\section*{Non-local exchange kernel and sum rules of the Fermi hole}

\subsection*{Premises}

Hartree atomic units are used, $\hbar=m_e=e=4\pi\varepsilon_0=1$, so that lengths are in Bohr radii $a_0$ and energies in hartrees. A system of $N$ non-relativistic electrons has the Hamiltonian
\begin{equation}
H=\sum_{a=1}^N h(\mathbf r_a)+\sum_{a<b}\frac1{|\mathbf r_a-\mathbf r_b|},\qquad h=-\tfrac12\nabla^2+v(\mathbf r),
\end{equation}
with a real, spin-independent potential $v$. The state is a single Slater determinant whose spin orbitals each have a definite spin projection $s=\uparrow$ or $\downarrow$. The $N_s$ occupied spatial orbitals $\varphi_{is}$ of spin $s$ are orthonormal, have finite kinetic energy and may be complex. The density matrix of spin $s$, its diagonal and the total density are
\begin{equation}\label{eq:gamma}
\gamma_s(\mathbf r,\mathbf r')=\sum_{i=1}^{N_s}\varphi_{is}(\mathbf r)\varphi_{is}^*(\mathbf r'),\qquad
\rho_s(\mathbf r)=\gamma_s(\mathbf r,\mathbf r),\qquad n=\rho_\uparrow+\rho_\downarrow .
\end{equation}
All densities count electrons and carry no factor of the charge. The definition implies $\gamma_s(\mathbf r',\mathbf r)=\gamma_s^*(\mathbf r,\mathbf r')$.

\subsection*{Statement}

\textbf{Kernel.} The orbitals that make the energy stationary can be chosen to satisfy the Hartree--Fock equations
\begin{equation}\label{eq:hf}
(h+v_{\mathrm H}-K_s)\varphi_{is}=\epsilon_{is}\varphi_{is},\qquad
v_{\mathrm H}(\mathbf r)=\int\frac{n(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r',
\end{equation}
where the exchange operator $K_s$ is the integral operator
\begin{equation}\label{eq:K}
(K_sf)(\mathbf r)=\int\frac{\gamma_s(\mathbf r,\mathbf r')}{|\mathbf r-\mathbf r'|}\,f(\mathbf r')\,d^3r'.
\end{equation}

\textbf{Sum rules.} At a point $\mathbf r$ with $\rho_s(\mathbf r)>0$, the Fermi hole of an electron of spin $s$ is
\begin{equation}\label{eq:hole}
\rho_{\mathrm x}^s(\mathbf r,\mathbf r')=-\frac{|\gamma_s(\mathbf r,\mathbf r')|^2}{\rho_s(\mathbf r)} .
\end{equation}
For any determinant of the stated kind, stationary or not, it obeys
\begin{equation}\label{eq:rules}
-\rho_s(\mathbf r')\le\rho_{\mathrm x}^s(\mathbf r,\mathbf r')\le0,\qquad
\rho_{\mathrm x}^s(\mathbf r,\mathbf r)=-\rho_s(\mathbf r),\qquad
\int\rho_{\mathrm x}^s(\mathbf r,\mathbf r')\,d^3r'=-1 .
\end{equation}

\textbf{Energy.} The exchange energy is the Coulomb interaction of the electrons with their holes,
\begin{equation}\label{eq:Exhole}
E_{\mathrm x}=\frac12\sum_s\iint\frac{\rho_s(\mathbf r)\,\rho_{\mathrm x}^s(\mathbf r,\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r'.
\end{equation}

\textbf{Uniform gas.} In the spin-unpolarised uniform gas with Fermi wave number $k_F$, the hole depends on $u=|\mathbf r-\mathbf r'|$, and
\begin{equation}\label{eq:gas}
\rho_{\mathrm x}^s(u)=-9\rho_s\left[\frac{j_1(k_Fu)}{k_Fu}\right]^2,\qquad
\frac{E_{\mathrm x}}N=-\frac{3k_F}{4\pi}.
\end{equation}
The spherical Bessel functions used here are $j_0(y)=\sin y/y$ and $j_1(y)=(\sin y-y\cos y)/y^2$.

Problems 1 to 6 prove these statements. Problem 7 finds the eigenvalues of $K_s$ in the gas, and Problem 8 evaluates the results at the density chosen for aluminium.

\subsection*{Problem 1. Pair density and energy of a determinant}

Let $\xi=(\mathbf r,s)$, and let integration over $\xi$ include the spin sum. For $N\ge2$ the pair density is $P(\xi,\xi')=N(N-1)\int|\Psi(\xi,\xi',\xi_3,\dots,\xi_N)|^2\,d\xi_3\cdots d\xi_N$. Express $P$ and the energy $E=\langle\Psi|H|\Psi\rangle$ through $\gamma_s$.

\textbf{Solution.} With spin orbitals $\chi_i$, the determinant is a sum over permutations $p$,
\begin{equation}
\Psi=\frac1{\sqrt{N!}}\sum_p\operatorname{sgn}(p)\prod_{a=1}^N\chi_{p(a)}(\xi_a).
\end{equation}
The product $\Psi\Psi^*$ is a double sum over permutations $p$ and $p'$. By orthonormality, integration over $\xi_3,\dots,\xi_N$ removes every term except those with $p'(a)=p(a)$ for all $a\ge3$. Either $p'=p$, with sign $+1$, or $p'$ is $p$ with its first two entries interchanged, with sign $-1$. Each ordered pair $(i,j)=(p(1),p(2))$ occurs in $(N-2)!$ permutations, and $N(N-1)(N-2)!/N!=1$. Hence
\begin{equation}
P(\xi,\xi')=\sum_{i\ne j}\left[|\chi_i(\xi)|^2|\chi_j(\xi')|^2-\chi_i(\xi)\chi_i^*(\xi')\,\chi_j(\xi')\chi_j^*(\xi)\right].
\end{equation}
The bracket vanishes for $i=j$, so these terms may be added, and both double sums then factorise. The product $\chi_i(\xi)\chi_i^*(\xi')$ is zero for $s\ne s'$ because each orbital has a definite spin projection. Therefore
\begin{equation}\label{eq:pair}
P_{ss'}(\mathbf r,\mathbf r')=\rho_s(\mathbf r)\rho_{s'}(\mathbf r')-\delta_{ss'}|\gamma_s(\mathbf r,\mathbf r')|^2 .
\end{equation}

For a one-electron operator, the integration over the other $N-1$ coordinates forces $p'=p$ and leaves a sum of orbital expectation values. The repulsion of the $N(N-1)/2$ pairs is half the integral of $P/|\mathbf r-\mathbf r'|$. Thus
\begin{equation}\label{eq:E}
E=\sum_{s,i}\langle\varphi_{is}|h|\varphi_{is}\rangle+E_{\mathrm H}+E_{\mathrm x},\qquad
E_{\mathrm H}=\frac12\iint\frac{n(\mathbf r)n(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r',
\end{equation}
where the second term of Eq.~\eqref{eq:pair} defines the exchange energy,
\begin{equation}\label{eq:Ex}
E_{\mathrm x}=-\frac12\sum_s\iint\frac{|\gamma_s(\mathbf r,\mathbf r')|^2}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r'.
\end{equation}

\subsection*{Problem 2. The exchange kernel}

Make $E$ stationary under the constraint of orthonormality and derive Eqs.~\eqref{eq:hf} and \eqref{eq:K}. Show that an orbital does not feel its own part of $v_{\mathrm H}$.

\textbf{Solution.} Introduce Lagrange multipliers $\lambda^s_{ij}$ and vary
\begin{equation}
L=E-\sum_s\sum_{i,j}\lambda^s_{ij}\left(\langle\varphi_{is}|\varphi_{js}\rangle-\delta_{ij}\right),
\end{equation}
treating $\varphi_{is}$ and $\varphi_{is}^*$ as independent. The derivative of the one-electron term with respect to $\varphi_{is}^*(\mathbf r)$ is $h\varphi_{is}$. In $E_{\mathrm H}$ the two factors $n$ contribute equally, which cancels the factor $1/2$ and gives $v_{\mathrm H}\varphi_{is}$. In $E_{\mathrm x}$ write $|\gamma_s|^2=\gamma_s(\mathbf r,\mathbf r')\gamma_s(\mathbf r',\mathbf r)$. The second factor changes by $\varphi_{is}(\mathbf r')\,\delta\varphi_{is}^*(\mathbf r)$, and the first contributes the same amount after the integration variables are interchanged. Hence
\begin{equation}
\frac{\delta E_{\mathrm x}}{\delta\varphi_{is}^*(\mathbf r)}=-\int\frac{\gamma_s(\mathbf r,\mathbf r')}{|\mathbf r-\mathbf r'|}\,\varphi_{is}(\mathbf r')\,d^3r'=-(K_s\varphi_{is})(\mathbf r),
\end{equation}
and stationarity requires
\begin{equation}
(h+v_{\mathrm H}-K_s)\varphi_{is}=\sum_j\lambda^s_{ij}\varphi_{js}.
\end{equation}
Interchanging the arguments of the kernel conjugates it, so $K_s$ is Hermitian. The matrix $\lambda^s_{ij}=\langle\varphi_{js}|h+v_{\mathrm H}-K_s|\varphi_{is}\rangle$ is then Hermitian too. A unitary transformation among the occupied orbitals of spin $s$ leaves $\gamma_s$ unchanged, and with it $v_{\mathrm H}$ and $K_s$. Choosing the transformation that diagonalises $\lambda^s$ gives Eq.~\eqref{eq:hf}.

Inserting Eq.~\eqref{eq:gamma} into Eq.~\eqref{eq:K} yields
\begin{equation}
(K_s\varphi_{is})(\mathbf r)=\sum_j\varphi_{js}(\mathbf r)\int\frac{\varphi_{js}^*(\mathbf r')\varphi_{is}(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r'.
\end{equation}
The term $j=i$ is $\varphi_{is}$ times the Coulomb potential of $|\varphi_{is}|^2$. It cancels the orbital's own contribution to $v_{\mathrm H}\varphi_{is}$ in Eq.~\eqref{eq:hf}.

\subsection*{Problem 3. Idempotency and the sum rules}

Interpret the hole through the pair density and prove Eq.~\eqref{eq:rules}.

\textbf{Solution.} Given an electron of spin $s$ at $\mathbf r$, the density of the other electrons of spin $s'$ at $\mathbf r'$ is $P_{ss'}/\rho_s(\mathbf r)$. By Eqs.~\eqref{eq:pair} and \eqref{eq:hole},
\begin{equation}\label{eq:cond}
\frac{P_{ss'}(\mathbf r,\mathbf r')}{\rho_s(\mathbf r)}=\rho_{s'}(\mathbf r')+\delta_{ss'}\,\rho_{\mathrm x}^s(\mathbf r,\mathbf r').
\end{equation}
The hole is therefore the change in the density of like spin. The density of opposite spin is unchanged.

The upper bound in Eq.~\eqref{eq:rules} holds because $|\gamma_s|^2\ge0$. The Cauchy--Schwarz inequality, applied to the sum in Eq.~\eqref{eq:gamma}, gives $|\gamma_s(\mathbf r,\mathbf r')|^2\le\rho_s(\mathbf r)\rho_s(\mathbf r')$, which is the lower bound. At $\mathbf r'=\mathbf r$ the numerator of Eq.~\eqref{eq:hole} is $\rho_s(\mathbf r)^2$, so the hole equals $-\rho_s(\mathbf r)$. The like-spin conditional density in Eq.~\eqref{eq:cond} thus vanishes at the position of the electron.

Orthonormality makes $\gamma_s$ idempotent:
\begin{equation}\label{eq:idem}
\int\gamma_s(\mathbf r,\mathbf r')\gamma_s(\mathbf r',\mathbf r'')\,d^3r'
=\sum_{i,j}\varphi_{is}(\mathbf r)\,\delta_{ij}\,\varphi_{js}^*(\mathbf r'')=\gamma_s(\mathbf r,\mathbf r'').
\end{equation}
Setting $\mathbf r''=\mathbf r$ gives $\int|\gamma_s(\mathbf r,\mathbf r')|^2\,d^3r'=\rho_s(\mathbf r)$. Division by $-\rho_s(\mathbf r)$ shows that the hole integrates to $-1$, wherever the electron is placed. The like-spin conditional density consequently integrates to $N_s-1$.

\subsection*{Problem 4. Exchange energy from the hole}

Prove Eq.~\eqref{eq:Exhole}, and relate the potential of the hole,
\begin{equation}\label{eq:w}
w_s(\mathbf r)=\int\frac{\rho_{\mathrm x}^s(\mathbf r,\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r',
\end{equation}
to the operator $K_s$. Examine the case of one electron.

\textbf{Solution.} Substituting $-|\gamma_s|^2=\rho_s(\mathbf r)\rho_{\mathrm x}^s$ in Eq.~\eqref{eq:Ex} gives Eq.~\eqref{eq:Exhole}. Points with $\rho_s(\mathbf r)=0$ contribute nothing, since $\gamma_s(\mathbf r,\mathbf r')$ vanishes there by the Cauchy--Schwarz inequality. Next apply Eq.~\eqref{eq:K} to $\varphi_{is}$, multiply by $\varphi_{is}^*(\mathbf r)$ and sum over $i$. The sum produces $\gamma_s(\mathbf r',\mathbf r)$ under the integral, so
\begin{equation}\label{eq:avg}
\sum_i\varphi_{is}^*(\mathbf r)(K_s\varphi_{is})(\mathbf r)=-\rho_s(\mathbf r)\,w_s(\mathbf r).
\end{equation}
The exchange energy therefore has the two forms
\begin{equation}\label{eq:two}
E_{\mathrm x}=\frac12\sum_s\int\rho_s w_s\,d^3r=-\frac12\sum_{s,i}\langle\varphi_{is}|K_s|\varphi_{is}\rangle .
\end{equation}
By Eq.~\eqref{eq:rules}, $-\rho_{\mathrm x}^s$ is a normalised probability density in $\mathbf r'$. Hence $-w_s$ is the mean inverse distance between the electron and its hole, and both $w_s$ and $E_{\mathrm x}$ are negative.

For one electron in the orbital $\varphi$, Eq.~\eqref{eq:hole} gives $\rho_{\mathrm x}^s=-|\varphi(\mathbf r')|^2$, independent of $\mathbf r$. Then $E_{\mathrm x}=-E_{\mathrm H}$, and Eq.~\eqref{eq:E} reduces to $\langle\varphi|h|\varphi\rangle$.

\subsection*{Problem 5. The hole of the uniform gas}

Electrons of density $n$ fill a periodic box of volume $V$ with a uniform neutralising background, so that $v+v_{\mathrm H}=0$. The plane waves $e^{i\mathbf k\cdot\mathbf r}/\sqrt V$ with $k<k_F$ are occupied for both spins. Find $\gamma_s$ and the hole in the limit $V\to\infty$ at fixed $n$.

\textbf{Solution.} In this limit $V^{-1}\sum_{\mathbf k}$ becomes $\int d^3k/(2\pi)^3$. The volume of the Fermi sphere gives
\begin{equation}\label{eq:kF}
\rho_s=\frac n2=\frac{k_F^3}{6\pi^2}.
\end{equation}
Put $\mathbf u=\mathbf r-\mathbf r'$ and $y=k_Fu$. The angular integral of $e^{i\mathbf k\cdot\mathbf u}$ is $4\pi\sin(ku)/(ku)$, so
\begin{equation}\label{eq:ggas}
\gamma_s(u)=\int_{k<k_F}\frac{d^3k}{(2\pi)^3}\,e^{i\mathbf k\cdot\mathbf u}
=\frac1{2\pi^2u}\int_0^{k_F}k\sin(ku)\,dk
=\frac{\sin y-y\cos y}{2\pi^2u^3}=3\rho_s\frac{j_1(y)}y .
\end{equation}
Insertion into Eq.~\eqref{eq:hole} gives the hole in Eq.~\eqref{eq:gas}. The expansion $3j_1(y)/y=1-y^2/10+O(y^4)$ yields
\begin{equation}
\rho_{\mathrm x}^s=-\rho_s\left[1-\frac{y^2}5+O(y^4)\right].
\end{equation}
The hole has the value $-\rho_s$ at the origin, and the like-spin conditional density rises from zero as $\rho_sy^2/5$. The hole vanishes at the positive roots of $\tan y=y$.

\subsection*{Problem 6. Content and energy of the hole in the gas}

Find the fraction $Q(y)$ of the hole and the fraction $S(y)$ of the exchange energy that come from distances below $u=y/k_F$. Verify the normalisation and obtain $E_{\mathrm x}/N$.

\textbf{Solution.} Equations~\eqref{eq:gas} and \eqref{eq:kF} give $36\pi\rho_s/k_F^3=6/\pi$ as the prefactor of the radial integrals:
\begin{equation}\label{eq:radial}
Q(y)=\frac6\pi\int_0^y j_1(t)^2\,dt,\qquad
w_s=-\frac{6k_F}\pi\int_0^\infty\frac{j_1(t)^2}t\,dt .
\end{equation}
The relations $j_0'=-j_1$ and $j_1'=j_0-2j_1/t$ imply
\begin{equation}\label{eq:ids}
\frac d{dt}\left(j_0^2+j_1^2\right)=-\frac{4j_1^2}t,\qquad
\frac d{dt}\left[t\left(j_0^2+j_1^2\right)\right]=j_0^2-3j_1^2 .
\end{equation}
Integration by parts gives $\int_0^yj_0^2\,dt=\operatorname{Si}(2y)-yj_0(y)^2$, where $\operatorname{Si}(y)=\int_0^yj_0\,dt$ is the sine integral. The second identity then yields
\begin{equation}\label{eq:Q}
Q(y)=\frac2\pi\left\{\operatorname{Si}(2y)-y\left[2j_0(y)^2+j_1(y)^2\right]\right\}.
\end{equation}
At large $y$, $\operatorname{Si}(2y)=\pi/2-\cos(2y)/(2y)+O(y^{-2})$, while the subtracted term is $(3-\cos2y)/(2y)+O(y^{-2})$. The oscillating parts cancel at this order, leaving
\begin{equation}
Q(y)=1-\frac3{\pi y}+O(y^{-2}).
\end{equation}
The hole thus contains one electron, in agreement with Eq.~\eqref{eq:rules}, and the part outside a large sphere decreases as the inverse radius.

The first identity in Eq.~\eqref{eq:ids}, with $j_0(0)=1$ and $j_1(0)=0$, gives
\begin{equation}\label{eq:S}
\int_0^y\frac{j_1(t)^2}t\,dt=\frac{S(y)}4,\qquad S(y)=1-j_0(y)^2-j_1(y)^2 .
\end{equation}
Since $S\to1$ at infinity, $S$ is the required energy fraction. Equations~\eqref{eq:radial} and \eqref{eq:two} now give
\begin{equation}\label{eq:wgas}
w_s=-\frac{3k_F}{2\pi},\qquad \frac{E_{\mathrm x}}N=\frac{w_s}2=-\frac{3k_F}{4\pi},
\end{equation}
which completes the proof of Eq.~\eqref{eq:gas}.

\subsection*{Problem 7. Non-locality of the kernel in the gas}

Show that the plane waves solve Eq.~\eqref{eq:hf}, find their eigenvalues, and prove that $K_s$ is not a multiplication by a function of position.

\textbf{Solution.} The kernel $\gamma_s(u)/u$ depends on the difference of its arguments, so $K_s$ is a convolution and $K_se^{i\mathbf k\cdot\mathbf r}=\kappa(k)e^{i\mathbf k\cdot\mathbf r}$. Insert the first integral of Eq.~\eqref{eq:ggas} and use the Fourier transform $4\pi/q^2$ of $1/u$:
\begin{equation}
\kappa(k)=\int_{q<k_F}\frac{d^3q}{(2\pi)^3}\,\frac{4\pi}{|\mathbf k-\mathbf q|^2}
=\frac1{\pi k}\int_0^{k_F}q\ln\left|\frac{k+q}{k-q}\right|dq .
\end{equation}
The last integrand has the continuous antiderivative $kq+\frac12(q^2-k^2)\ln|(k+q)/(k-q)|$. With $z=k/k_F$,
\begin{equation}\label{eq:kappa}
\kappa(k)=\frac{k_F}\pi f(z),\qquad f(z)=1+\frac{1-z^2}{2z}\ln\left|\frac{1+z}{1-z}\right| .
\end{equation}
The plane waves therefore solve Eq.~\eqref{eq:hf} with $\epsilon(k)=k^2/2-\kappa(k)$. The derivative
\begin{equation}
f'(z)=\frac1z-\frac{1+z^2}{2z^2}\ln\left|\frac{1+z}{1-z}\right|
\end{equation}
is negative on both sides of $z=1$, because the logarithm exceeds $2z$ for $z<1$ and $2/z$ for $z>1$. Hence $\epsilon(k)$ increases with $k$, and the occupied Fermi sphere holds the lowest eigenvalues. The limits $f(0)=2$ and $f(1)=1$ give the width of the occupied range,
\begin{equation}\label{eq:width}
W=\epsilon(k_F)-\epsilon(0)=\frac{k_F^2}2+\frac{k_F}\pi .
\end{equation}

If $K_s$ were multiplication by a function $U(\mathbf r)$, the eigenvalue equation would require $U(\mathbf r)=\kappa(k)$ for every $k$. This contradicts $\kappa(0)=2\kappa(k_F)$, so $K_s$ is non-local. By Eq.~\eqref{eq:avg}, the mean of $\kappa$ over the Fermi sphere is $-w_s=3k_F/(2\pi)$.

\subsection*{Problem 8. The gas at the density chosen for aluminium}

Define the density parameter $r_{\mathrm s}$ by $n=3/[4\pi(r_{\mathrm s}a_0)^3]$. Aluminium is represented by the uniform gas with the given value $r_{\mathrm s}=2.07$; the results are those of this model in the Hartree--Fock approximation. Find the depth and extent of the hole, the exchange energy per electron and the range of the exchange eigenvalues of the occupied states.

\textbf{Solution.} The density is $n=182$~nm$^{-3}$, and Eq.~\eqref{eq:kF} gives
\begin{equation}
k_F=\frac{(9\pi/4)^{1/3}}{r_{\mathrm s}a_0}=0.927\,a_0^{-1}=17.5\ \mathrm{nm}^{-1}.
\end{equation}
At the position of the electron the hole is $-\rho_s=-90.8$~nm$^{-3}$. Four radii describe its extent: the radius of half depth, the radii enclosing one half and nine tenths of the hole, and the first zero. Solving for them with Eqs.~\eqref{eq:gas} and \eqref{eq:Q}, and evaluating Eq.~\eqref{eq:S} there, gives the following values.

\begin{center}
\begin{tabular}{lccccc}
\hline
Radius & $y$ & $u$ (nm) & $\rho_{\mathrm x}^s/\rho_s$ & $Q$ & $S$\\
\hline
Half depth & $1.81$ & $0.104$ & $-1/2$ & $0.285$ & $0.531$\\
Half of the hole & $2.42$ & $0.138$ & $-0.277$ & $1/2$ & $0.745$\\
First zero & $4.49$ & $0.256$ & $0$ & $0.790$ & $0.953$\\
Nine tenths of the hole & $9.48$ & $0.541$ & $-0.0011$ & $9/10$ & $0.989$\\
\hline
\end{tabular}
\end{center}

In each row $S$ exceeds $Q$: the sphere bounded by the first zero, for instance, contains 79.0\% of the hole and supplies 95.3\% of the exchange energy.

The plot below shows the relative depth $-\rho_{\mathrm x}^s/\rho_s$ and the fractions $Q$ and $S$ against $y=k_Fu$; in this variable the curves are the same at every density, and for aluminium one unit of $y$ is 0.0571 nm. Beyond the first zero at $y=4.49$ the hole is too shallow to be seen easily, yet this tail holds the remaining 21\% of it, and $Q$ approaches unity only as $1-3/(\pi y)$. The fraction $S$ saturates much sooner, because the Coulomb interaction gives more weight to short distances.

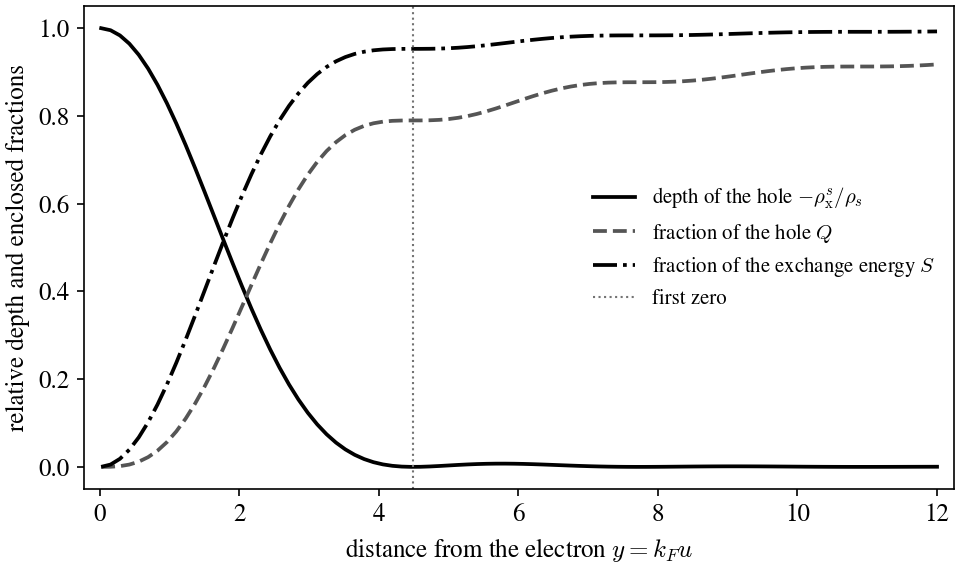

By Eq.~\eqref{eq:kappa}, the eigenvalue of $K_s$ falls from $16.1$~eV at $k=0$ to $8.03$~eV at $k=k_F$. By Eq.~\eqref{eq:width}, this variation widens the occupied range from the kinetic value $k_F^2/2=11.7$~eV to $W=19.7$~eV.

Equation~\eqref{eq:wgas} gives the potential of the hole as $w_s=-12.05$~eV, equal to that of a unit positive charge at the distance $2\pi/(3k_F)=0.120$~nm from the electron. The exchange energy per electron is half of this potential energy,
\begin{equation}
\frac{E_{\mathrm x}}N=-0.221\ \text{hartree}=-6.02\ \mathrm{eV}.
\end{equation}